Dear colleague,

A ring-polymer simulation of a cold molecule can put a line into a stretch band where the quantum system has none. The problem below derives the Langevin friction that minimises the energy autocorrelation time of the free polymer's internal modes. It then shows, for a model of silane gas, that this friction spreads out such a false line and leaves the stretch fundamental unchanged.

## The problem

Model a gas-phase silane molecule at $T=$ 100 K by two uncoupled harmonic coordinates, an Si–H stretch $q_s$ and a bend $q_b$. Their assumed wavenumbers are 2200 cm$^{-1}$ and 1000 cm$^{-1}$, and each has an assumed mass $m=$ 1 amu. The dipole is assumed to be

$$\mu=\mu_1q_s+\mu_2q_b^2 ,$$

with constants $\mu_1$ and $\mu_2$ whose values will not be needed. All results belong to this model. Frequencies are angular, and a frequency or rate quoted in cm$^{-1}$ has been divided by $2\pi c$. Use $N=$ 64 beads. Compute spectra with a time window $e^{-\eta t}$, where $\eta$ corresponds to 10 cm$^{-1}$.

Put $\beta=1/k_BT$, $\beta_N=\beta/N$ and $\kappa=N/\beta\hbar$. The ring-polymer isomorphism replaces each quantum coordinate by $N$ classical beads with the distribution $e^{-\beta_NH_N}$, where

$$H_N=\sum_{j=1}^{N}\left[\frac{p_j^2}{2m}+\frac{m\kappa^2}{2}(q_j-q_{j+1})^2+V(q_j)\right],\qquad q_{N+1}=q_1 .$$

The cyclic spring matrix has Fourier waves as eigenvectors, with eigenvalues $2-2\cos(2\pi k/N)$. A real orthogonal transformation therefore gives modes $Q_k,P_k$ whose frequencies for $V=0$ are

$$\omega_k=2\kappa\sin\frac{\pi k}{N},\qquad k=0,\dots,N-1. \tag{1}$$

Mode $k=0$ is the centroid, $\bar q=Q_0/\sqrt N$, and the others are the internal modes. In a well $V=\tfrac12m\omega^2q^2$ the modes stay independent, with frequencies $\Omega_k=\sqrt{\omega^2+\omega_k^2}$.

Thermostatted ring-polymer molecular dynamics (TRPMD) adds friction and noise to the momenta. In the well,

$$dQ_k=\frac{P_k}{m}\,dt,\qquad dP_k=-m\Omega_k^2Q_k\,dt-\gamma_kP_k\,dt+\sqrt{\frac{2m\gamma_k}{\beta_N}}\,dW_k , \tag{2}$$

with independent Wiener processes $W_k$ and $\gamma_0=0$. Plain RPMD has all $\gamma_k=0$. In both, initial conditions are drawn from $e^{-\beta_NH_N}$, and an observable $f(q)$ is represented by its bead average $\bar f$.

**(a)** Find the friction that minimises the autocorrelation time of a mode's energy, and the one that does so for its potential energy.

**(b)** Choose the $\gamma_k$ that are optimal for the energy of the free polymer. Evaluate them, and find how the internal modes then move in the stretch well.

**(c)** Compare the stretch correlation function with the quantum one, and examine the value at $t=0$ for a general potential.

**(d)** Locate the false line that the bend produces near the stretch in RPMD, and find what the friction does to it.

## Solution

### (a) The optimal friction

Take one mode with $\Omega>0$ and $\gamma>0$, and drop its index. The dimensionless variables

$$x=\sqrt{\beta_Nm}\,\Omega Q,\qquad y=\sqrt{\beta_N/m}\,P$$

are independent Gaussians of unit variance in equilibrium. The noise in (2) is independent of the initial state, so the matrix of correlations between $(x,y)$ at time $t\ge0$ and at time zero is

$$C(t)=e^{Mt},\qquad M=\begin{pmatrix}0&\Omega\\-\Omega&-\gamma\end{pmatrix}.$$

Define an autocorrelation time as the integral, from zero to infinity, of the autocorrelation function of a fluctuation, normalised to 1 at $t=0$. The energy is $E=(x^2+y^2)/2\beta_N$, with variance $1/\beta_N^2$. The potential energy is $x^2/2\beta_N$, with variance $1/2\beta_N^2$. By Isserlis' theorem, two jointly Gaussian variables of zero mean and covariance $C_{ij}$ have squares with covariance $2C_{ij}^2$. Hence

$$\tau_E=\frac12\int_0^\infty\sum_{i,j}C_{ij}^2\,dt,\qquad \tau_V=\int_0^\infty C_{xx}^2\,dt .$$

Each column $(u,v)$ of $C$ obeys $\dot u=\Omega v$ and $\dot v=-\Omega u-\gamma v$, starting from $(1,0)$ or $(0,1)$. It follows that

$$\frac{d(u^2)}{dt}=2\Omega uv,\qquad \frac{d(v^2)}{dt}=-2\Omega uv-2\gamma v^2,\qquad \frac{d(uv)}{dt}=\Omega(v^2-u^2)-\gamma uv . \tag{3}$$

Integrate these from zero to infinity, where $u$ and $v$ vanish. With $u_0=u(0)$, the three equations give in turn

$$\int_0^\infty uv\,dt=-\frac{u_0^2}{2\Omega},\qquad \int_0^\infty v^2dt=\frac1{2\gamma},\qquad \int_0^\infty u^2dt=\frac1{2\gamma}+\frac{\gamma u_0^2}{2\Omega^2}.$$

Half the sum of the squares over both columns is $\tau_E$, and the last integral with $u_0=1$ is $\tau_V$:

$$\tau_E=\frac1\gamma+\frac{\gamma}{4\Omega^2}=\frac1\Omega+\frac{(\gamma-2\Omega)^2}{4\gamma\Omega^2}, \tag{4}$$

$$\tau_V=\frac1{2\gamma}+\frac{\gamma}{2\Omega^2}=\frac1\Omega+\frac{(\gamma-\Omega)^2}{2\gamma\Omega^2}. \tag{5}$$

The completed squares show the minima. The energy decorrelates fastest at $\gamma=2\Omega$ and the potential energy at $\gamma=\Omega$. In each case the minimum time is $1/\Omega$.

### (b) The internal modes

An internal mode of the free polymer has $\Omega=\omega_k$, so (4) selects

$$\boxed{\gamma_k=2\omega_k}$$

and gives $\tau_E=1/\omega_k$. This friction is fixed by $T$, $N$ and $k$, without reference to the potential.

At our temperature $k_BT/\hbar=$ 13.09 ps$^{-1}$, so $\kappa=$ 837.9 ps$^{-1}$. Equation (1) gives $\omega_1=$ 82.2 ps$^{-1}$, whence $\gamma_1=$ 164 ps$^{-1}$ and $\tau_E=$ 12.2 fs.

Now put the polymer in a well. The normalised position autocorrelation $u_k(t)=C_{xx}(t)$ solves $\ddot u_k+\gamma_k\dot u_k+\Omega_k^2u_k=0$ with $u_k(0)=1$ and $\dot u_k(0)=0$. For $\gamma_k<2\Omega_k$,

$$u_k(t)=e^{-\gamma_kt/2}\left(\cos\omega_dt+\frac{\gamma_k}{2\omega_d}\sin\omega_dt\right),\qquad \omega_d=\sqrt{\omega^2+\omega_k^2-\frac{\gamma_k^2}{4}} . \tag{6}$$

The choice $\gamma_k=2\omega_k$ meets this condition for any $\omega>0$, and it cancels the spring contribution under the root. Thus $\omega_d=\omega$ for every $k$, and

$$u_k(t)=e^{-\omega_kt}\left(\cos\omega t+\frac{\omega_k}{\omega}\sin\omega t\right). \tag{7}$$

Each internal mode oscillates at the physical frequency of the well, and its spring frequency has become its decay rate.

Equation (4) gives the energy autocorrelation time in the well:

$$\tau_E=\frac1{2\omega_k}+\frac{\omega_k}{2\Omega_k^2},\qquad \frac1{\Omega_k}<\tau_E<\frac1{\omega_k}.$$

The lower bound holds because $\gamma_k$ differs from $2\Omega_k$, and the upper one because $\Omega_k>\omega_k$. The free-polymer friction is therefore below the optimum for the well, but the energy still decorrelates faster there than in the free polymer.

For the stretch, $\omega_s=$ 414 ps$^{-1}$, and the values are as follows. Modes $k$ and $N-k$ share the same entries.

| $k$ | $\omega_k$ (cm$^{-1}$) | $\gamma_k$ (ps$^{-1}$) | $\tau_E$, free (fs) | $\Omega_k$, stretch (cm$^{-1}$) | $\tau_E$, stretch (fs) |
|---|---|---|---|---|---|
| 1 | 437 | 164 | 12.2 | 2243 | 6.31 |
| 2 | 872 | 329 | 6.09 | 2367 | 3.46 |
| 8 | 3405 | 1283 | 1.56 | 4053 | 1.33 |
| $N/2$ | 8896 | 3352 | 0.597 | 9164 | 0.580 |

Without friction these modes oscillate at the four different $\Omega_k$ listed. With it, all four have the damped frequency 2200 cm$^{-1}$.

### (c) The stretch band and the value at zero time

The quantum function to compare with is the Kubo-transformed autocorrelation

$$K_f(t)=\frac1\beta\int_0^\beta\left\langle e^{\lambda\hat H}\hat f e^{-\lambda\hat H}\,\hat f(t)\right\rangle d\lambda . \tag{8}$$

For an oscillator write $\hat q=\sqrt{\hbar/2m\omega}\,(a+a^\dagger)$, $\theta=\beta\hbar\omega$ and $\bar n=1/(e^\theta-1)$. With $f=q$ the integrand is

$$\frac{\hbar}{2m\omega}\left[(\bar n+1)e^{-\lambda\hbar\omega}e^{i\omega t}+\bar n\,e^{\lambda\hbar\omega}e^{-i\omega t}\right].$$

Inside the bracket, the coefficients of $e^{i\omega t}$ and $e^{-i\omega t}$ each average over $\lambda$ to $1/\theta$. Therefore $K_q(t)=\cos(\omega t)/\beta m\omega^2$.

In TRPMD the bead average of $q$ is the centroid. It has $\Omega_0=\omega$, no friction, and variance $1/(N\beta_Nm\omega^2)$, so

$$\langle\bar q(0)\,\bar q(t)\rangle=\frac{\cos\omega t}{\beta m\omega^2}=K_q(t).$$

The equality holds at all times, for any $N$ and any friction on the internal modes. The stretch term of the dipole thus gives a line at 2200 cm$^{-1}$ whose half-width is that of the window, and $K_q(0)=$ 4.84 pm$^2$.

This result needs $\gamma_0=0$. If the centroid were given the friction $\gamma_1$, equation (6) would lower its oscillation to 2156 cm$^{-1}$ and damp its amplitude with a time constant of 12.2 fs.

For the value at $t=0$, let $V$ be any smooth confining potential and $f(q)$ an observable of finite variance. The Hamiltonian flow preserves $e^{-\beta_NH_N}$, and friction and noise together preserve the Maxwell distribution of each $P_k$. The stationary distribution therefore contains no $\gamma_k$. By the cyclic symmetry of the ring,

$$\langle\bar f^{\,2}\rangle=\frac1N\sum_{j=1}^N\langle f(q_N)f(q_j)\rangle .$$

Beads $j$ places apart are separated by $\lambda=j\beta/N$, so this sum is the Trotter discretisation of (8) at $t=0$. It tends to $K_f(0)$ as $N\to\infty$, whatever the friction.

### (d) The false line

The two coordinates are independent, so the correlation function of the dipole fluctuation is the stretch term plus $\mu_2^2$ times the autocorrelation of the fluctuation of $q_b^2$. In this part $\Omega_k$, $\theta$ and $\bar n$ refer to the bend, for which $\theta=$ 14.39.

The quantum fluctuation is

$$\delta(\hat q_b^2)=\frac{\hbar}{2m\omega_b}\left[a^2+a^{\dagger2}+2(a^\dagger a-\bar n)\right].$$

The thermal averages are $\langle a^2a^{\dagger2}\rangle=2(\bar n+1)^2$ and $\langle a^{\dagger2}a^2\rangle=2\bar n^2$. In (8) they carry the factors $e^{-2\lambda\hbar\omega_b}$ and $e^{2\lambda\hbar\omega_b}$, and each product averages to $(2\bar n+1)/\theta$. The variance of $a^\dagger a$ is $\bar n(\bar n+1)$. Together these give

$$K(t)=\left(\frac{\hbar}{2m\omega_b}\right)^2\left[4\bar n(\bar n+1)+\frac{2(2\bar n+1)}{\theta}\cos2\omega_bt\right]. \tag{9}$$

Apart from a constant, the quantum bend contributes a single line, the overtone at 2000 cm$^{-1}$.

In the polymer, orthogonality of the mode transformation makes the bead average of $q_b^2$ equal to $N^{-1}\sum_kQ_k^2$, so the internal modes enter the dipole. Each $Q_k$ has variance $1/\beta_Nm\Omega_k^2$, and Isserlis' theorem gives

$$G(t)=\frac{2}{(\beta m)^2}\sum_{k=0}^{N-1}\frac{u_k(t)^2}{\Omega_k^4}. \tag{10}$$

At zero time $G(0)=$ 3975 pm$^4$ with or without friction, against $K(0)=$ 3950 pm$^4$. The difference of 0.61 % is the finite-$N$ error of the discretisation in (c).

In RPMD, $u_k^2=\tfrac12(1+\cos2\Omega_kt)$, so (10) has a line at every $2\Omega_k$. The pair $k=1,\,N-1$ gives

$$2\Omega_1=2\sqrt{\omega_b^2+\omega_1^2},$$

which is 2182 cm$^{-1}$. This lies 18 cm$^{-1}$ below the stretch, less than the full width $2\eta$ of the windowed stretch line. Its weight is $2(\omega_b/\Omega_1)^4=$ 1.41 times that of the centroid's line at $2\omega_b$. Equation (9) has no line at this position.

In TRPMD, squaring (7) with $r_k=\omega_k/\omega_b$ gives

$$u_k^2=e^{-2\omega_kt}\left[\frac{1+r_k^2}{2}+\frac{1-r_k^2}{2}\cos2\omega_bt+r_k\sin2\omega_bt\right].$$

The oscillation has moved to the overtone frequency. For $k=1$ it decays at the rate $2\omega_1$, which corresponds to 873 cm$^{-1}$.

To find what remains at the position of the false line, let $L$, $X$ and $Y$ be the Laplace transforms of $u^2$, $v^2$ and $uv$ for the column starting from $(1,0)$. Equations (3) become

$$sL-1=2\Omega Y,\qquad (s+2\gamma)X=-2\Omega Y,\qquad (s+\gamma)Y=\Omega(X-L).$$

Eliminating $X$ and $Y$ gives

$$L(s)=\frac{(s+\gamma)(s+2\gamma)+2\Omega^2}{(s+\gamma)\left[s(s+2\gamma)+4\Omega^2\right]},$$

which reduces to (5) at $s=0$. The windowed spectrum of one mode is

$$S(\nu)=\int_0^\infty e^{-\eta t}u^2\cos\nu t\,dt=\mathrm{Re}\,L(\eta-i\nu).$$

For $\Omega=\Omega_1$ and $\nu=2\Omega_1$, it equals 133 fs without friction and 1.73 fs with $\gamma_1=2\omega_1$. The contribution of this pair at the false line falls by a factor of 77. By Fourier inversion $\int_0^\infty S\,d\nu=\pi/2$ for either friction, so the weight has been spread over other frequencies.

The undamped overtone that survives in TRPMD is the centroid term of (10), with amplitude $1/(\beta m\omega_b^2)^2$. Dividing by the coefficient of $\cos2\omega_bt$ in (9), and using $2\bar n+1=\coth(\theta/2)$, gives the ratio $(2/\theta)\tanh(\theta/2)=$ 0.139. The agreement at all times found in (c) for a linear dipole therefore does not extend to the quadratic term.

Compared with the quantum spectrum of the bend from (9), the RPMD spectrum from (10) has false lines at $2\Omega_1$, just below the stretch, and at $2\Omega_2$, as the figure shows for $T=$ 100 K, $N=$ 64 and a window of 10 cm$^{-1}$. With $\gamma_k=2\omega_k$ both give way to a smooth background. The overtone at 2000 cm$^{-1}$ stays sharp, but it is weaker than the quantum line with or without friction.

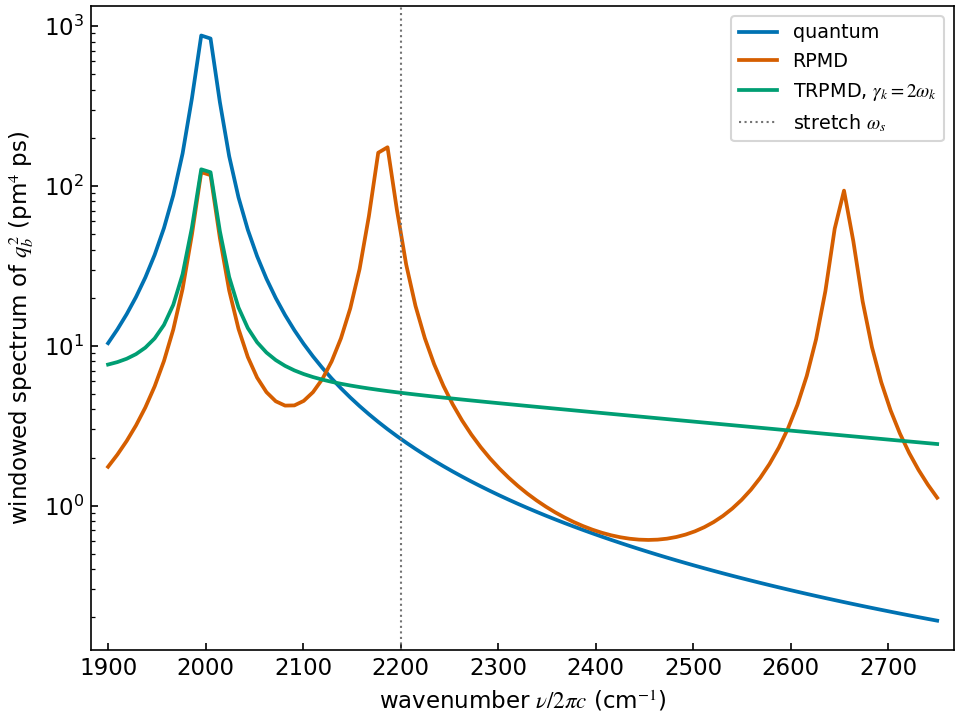

For this harmonic model, then, $\gamma_k=2\omega_k$ with an unthermostatted centroid reproduces the quantum stretch line at 2200 cm$^{-1}$ and lowers the contribution of the bend's pair $k=1,\,N-1$ at the false line by a factor of 77, while the sharp overtone carries 13.9 % of its quantum amplitude.

With best regards